Dear colleague,

The first estimate below of the time needed to rinse your trench is \textbf{wrong}: it counts wall adsorption twice.

Take a long trench of width $w$ and depth $L\gg w$, filled with still water. Dilute ions move in the water by diffusion alone, with constant coefficient $D$. Their concentration $C(z,t)$ at depth $z$ is taken as uniform across the width. Each sidewall carries an immobile coverage $\Gamma=KC$ in instantaneous, reversible equilibrium, $K$ being a constant length. The floor neither adsorbs nor passes ions. Initially $C=C_0$; afterwards the rinse holds $C=0$ at the mouth, $z=0$. The clearing time $t_c$ is reached when a fraction $f$ of the ions remains. Write $R=1+\frac{2}{w}K$.

\textbf{The wrong attempt.} Adsorption slows diffusion to $D_{\mathrm{eff}}=D/R$, the argument runs, so the flux in the liquid is
\begin{equation}
J=-D_{\mathrm{eff}}\,\partial_z C \qquad\text{(wrong)}.
\label{eq:flux}
\end{equation}
Per unit trench length, a slice $dz$ holds $(wC+2\Gamma)\,dz=wRC\,dz$ ions, so conservation requires
\begin{equation}
wR\,\partial_t C=-w\,\partial_z J.
\label{eq:balance}
\end{equation}
Together these give $\partial_t C=D_*\,\partial_z^2C$ with $D_*=D/R^2$. For any constant $D_*>0$, separation of variables yields
\begin{equation}
C=\frac{4C_0}{\pi}\sum_{m\ \mathrm{odd}}\frac{1}{m}\sin\frac{m\pi z}{2L}\,e^{-m^2t/\tau},
\qquad \tau=\frac{4L^2}{\pi^2D_*}.
\label{eq:series}
\end{equation}
Averaging over the depth gives $t_c=s\tau$, where $s$ solves
\begin{equation}
\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2s}}{m^2}=f.
\end{equation}
Without adsorption the clearing time is $t_0=4sL^2/(\pi^2D)$, so the attempt concludes
\begin{equation}
t_c=R^2t_0 \qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\textbf{The symptom.} Count the ions your rinse collects. The trench starts with $N_0=wRLC_0$ per unit length, walls included. They leave through the liquid at the mouth, where by our premises Fick's law holds with $D$. Equation~\eqref{eq:series}, with $\sum_{m\ \mathrm{odd}}m^{-2}=\pi^2/8$, gives
\begin{equation}
N_{\mathrm{out}}=wD\int_0^\infty \partial_zC\big|_{z=0}\,dt=wLC_0\,\frac{D}{D_*}.
\label{eq:count}
\end{equation}
For $D_*=D/R^2$ this is $RN_0$. With $K>0$, the trench would deliver more ions than it ever held.

\textbf{The faulty line.} It is Eq.~\eqref{eq:flux}. The walls store ions but leave the mobility of the dissolved ones unchanged. The coefficient $D_{\mathrm{eff}}$ belongs with the gradient of the total concentration $RC$, dissolved plus adsorbed:
\begin{equation}
J=-D\,\partial_zC=-D_{\mathrm{eff}}\,\partial_z(RC).
\label{eq:fick}
\end{equation}
Applying it to $C$ alone, while keeping the storage factor $R$ in Eq.~\eqref{eq:balance}, slows the diffusion a second time.

\textbf{The mended derivation.} Insert Eq.~\eqref{eq:fick} into Eq.~\eqref{eq:balance}:
\begin{equation}
wR\,\partial_tC=wD\,\partial_z^2C,
\qquad D_*=D_{\mathrm{eff}}=\frac{D}{R}.
\end{equation}
Equation~\eqref{eq:count} now returns $N_{\mathrm{out}}=N_0$. Since $s$ depends on $f$ alone, for every $0<f<1$
\begin{equation}
\boxed{t_c=R\,t_0=\left(1+\frac{2}{w}K\right)t_0.}
\end{equation}

\textbf{The size of the error.} For calcium ions on hydrophilic silica in your trench of width $w=1\,\mu\mathrm{m}$, take a model with the assumed values $L=20\,\mu\mathrm{m}$, $D=800\,\mu\mathrm{m}^2/\mathrm{s}$ and $K=5\,\mu\mathrm{m}$. Then $R=11$ and $D_{\mathrm{eff}}=72.7\,\mu\mathrm{m}^2/\mathrm{s}$. Choosing $f=0.01$ gives $s=4.40$ and $t_0=0.891$~s.

The model trench clears in 9.80~s, whereas Eq.~\eqref{eq:wrong} predicts 108~s, too long by the factor $R$. Were you to infer $K$ from the model's correct clearing time through Eq.~\eqref{eq:wrong}, you would obtain $\frac{w}{2}(\sqrt{R}-1)=1.16\,\mu\mathrm{m}$ in place of $5\,\mu\mathrm{m}$.

The length $K$ is varied in the plot of the correct and the wrong clearing time, with $w=1\,\mu\mathrm{m}$, $L=20\,\mu\mathrm{m}$, $D=800\,\mu\mathrm{m}^2/\mathrm{s}$ and $f=0.01$ held fixed. Both times approach $t_0$ for $K\ll w/2$, but for $K\gg w/2$ the correct one grows as $K$ and the wrong one as $K^2$. The horizontal line at 9.80 s therefore meets the wrong curve already at $K=1.16\,\mu\mathrm{m}$, and the correct one only at $K=5\,\mu\mathrm{m}$.

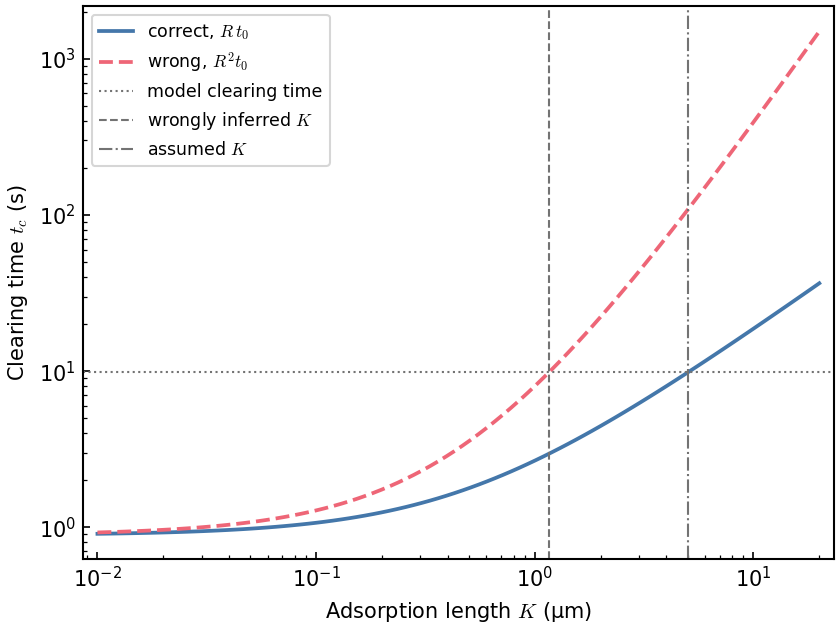

Yours,\\
A theorist